# Matched common-gate stage: how does the noise factor respond?

**Model**

- Long-channel silicon NMOS, gate at ac ground, source terminal driven by $v_s$ through $R_s$, output taken at the drain.
- Low frequency: capacitances and induced gate noise are omitted. Flicker noise, load noise, body effect and output conductance are omitted too.
- Channel noise: current $i_n$ from drain to source, one-sided density $4kT\gamma g_{d0}$, uncorrelated with the source noise $4kT_0R_s$.
- $\alpha=g_m/g_{d0}$. Assumed values: $\gamma=2/3$, $\alpha=$ 1.
- $F$ = total output noise density divided by the part due to $R_s$ at $T_0=$ 290 K. At the start $T=T_0$.

**Result to be used**

Let $v$ be the source-node voltage and $i_d$ the drain current, positive into the drain:

$$\frac{v_s-v}{R_s}+i_d=0,\qquad i_d=-g_mv+i_n .$$

Eliminating $v$ gives

$$i_d=\frac{-g_mv_s+i_n}{1+g_mR_s}.$$

Both noise sources share the denominator, so it cancels in $F$:

$$F=1+\frac{4kT\gamma g_{d0}}{g_m^2\,4kT_0R_s}=1+\frac{\gamma}{\alpha}\,\frac{1}{g_mR_s}\,\frac{T}{T_0}.$$

The input resistance is $1/g_m$, so the match is $g_mR_s=1$. With $T=T_0$,

$$F=1+\frac{\gamma}{\alpha}=\frac53,$$

a noise figure $10\log_{10}F$ of 2.22 dB.

**Question**

Starting from the matched stage, make one change at a time. Does $F$ rise, fall or stay, and by how much?

- **A.** $\gamma$ rises to an assumed 1; $\alpha$ and $g_m$ are kept.
- **B.** $\alpha$ drops to an assumed 0.8; $\gamma$ and $g_m$ are kept.
- **C.** $g_m$ is doubled; $R_s$, $\gamma$ and $\alpha$ are kept.
- **D.** $R_s$ goes from 50 Ω to 75 Ω, and $g_m$ is reset for match; $\gamma$ and $\alpha$ are kept.
- **E.** The transistor is cooled to 200 K, the source stays at $T_0$; $\gamma$, $\alpha$ and $g_m$ are kept.

**Reasoning first**

- **A: rises.** More channel noise, same signal gain.
- **B: rises.** At fixed $g_m$, a smaller $\alpha$ means a larger $g_{d0}$, hence more channel noise.
- **C: falls.** $g_{d0}$ doubles with $g_m$, so the channel noise density doubles. The source noise term $g_m^2\,4kT_0R_s$ quadruples. The excess $F-1$ halves.
- **D: stays.** With $g_m=1/R_s$, the two densities are $4kT\gamma/(\alpha R_s)$ and $4kT_0/R_s$. Both scale by 0.667.
- **E: falls.** Channel noise is proportional to $T$; the reference noise is fixed.

**Then calculation**

| Change | $F$ | Noise figure (dB) | Shift (dB) |
|---|---|---|---|
| none | 1.67 | 2.22 | 0 |
| A | 2 | 3.01 | 0.792 |
| B | 1.83 | 2.63 | 0.414 |
| C | 1.33 | 1.25 | −0.969 |
| D | 1.67 | 2.22 | 0 |
| E | 1.46 | 1.64 | −0.576 |

**Price of C**

The reflected fraction of the available signal power is

$$\left(\frac{1-g_mR_s}{1+g_mR_s}\right)^2 .$$

It is zero at match and 0.111 after change C. The lower noise factor is bought with input mismatch. Change D keeps the match and leaves $F$ where it was: at match and $T=T_0$, $F$ depends on $\gamma/\alpha$ alone.

The excess noise factor $F-1$ is compared with the reflected fraction of the available signal power as $g_mR_s$ varies, with $\gamma=2/3$, $\alpha=$ 1 and $T=T_0$ held fixed. Above match the excess noise keeps falling while the reflected fraction grows; below match both increase as $g_mR_s$ is reduced.

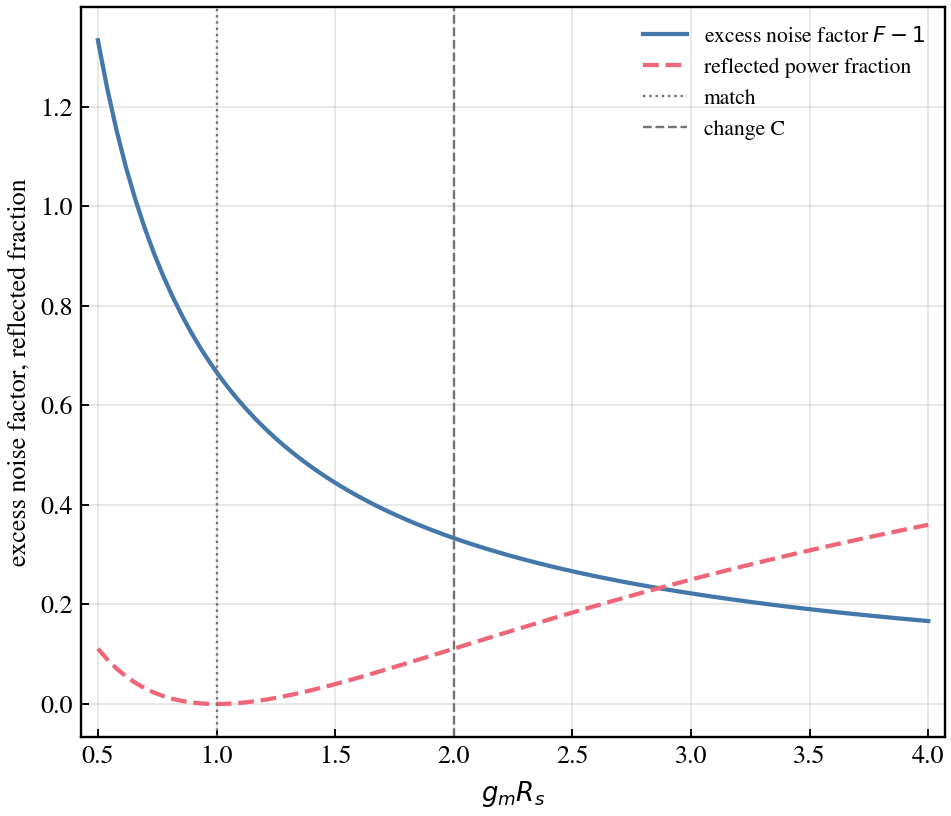

